# Reading the walls of a critical crystal

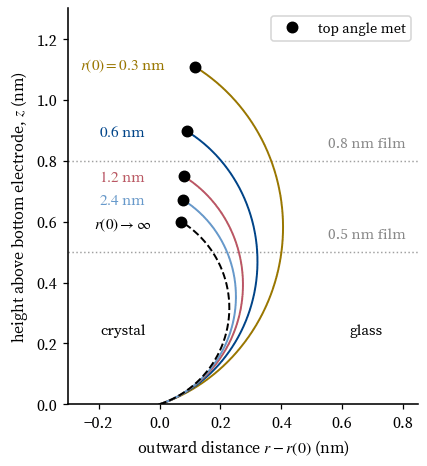

The curves are calculated side walls of crystals spanning a model oxide glass film between two metal electrodes. Each crystal is critical: slightly smaller, it shrinks; slightly larger, it grows. Crystallization gains $g=3$ eV/nm³, and $r(0)$ is the crystal's radius at the bottom electrode.

1. **All walls leave the origin in the same direction.** The interface energies balance where crystal, glass and metal meet, and that balance contains no radius. A second fixed angle, at the top electrode, decides where each wall may end: at its black dot. The dot's height is therefore the film thickness for which that crystal is critical.

2. **The dashed wall bulges towards the glass.** Both metals cost more energy against crystal than against glass, so the contacts draw in. For this nearly straight front, the height of the rightmost point times $g$ is the bottom electrode's extra cost per area. The remaining rise to the dot, times $g$, is the top's. Read the two heights: the bottom metal is slightly the costlier.

3. **Narrower crystals end higher.** Interface tension must balance the same $g$ everywhere. Curvature around the crystal's axis supplies part of that balance, so the drawn profile bends less and needs more height to turn through the same angle.

4. **The dots approach the dashed one in a regular way.** Going from 2.4 to 1.2 to 0.6 nm, each halving of $r(0)$ roughly doubles the height above the dashed dot. The 0.8 nm film lies about 0.20 nm above that dot, the salmon dot about 0.15 nm. Its critical crystal thus has $r(0)\approx1.2\times0.15/0.20=0.9$ nm.

5. **The 0.5 nm line passes below every dot.** Walls cross it, but none has yet reached the top angle. Even a straight front loses here: the line is 0.1 nm below the dashed dot, so each nm² swept costs about $3\times0.1=0.3$ eV. A larger seed only multiplies the loss.

The dashed dot thus marks a threshold thickness. It is about one unit cell, where sharp interfaces are themselves doubtful.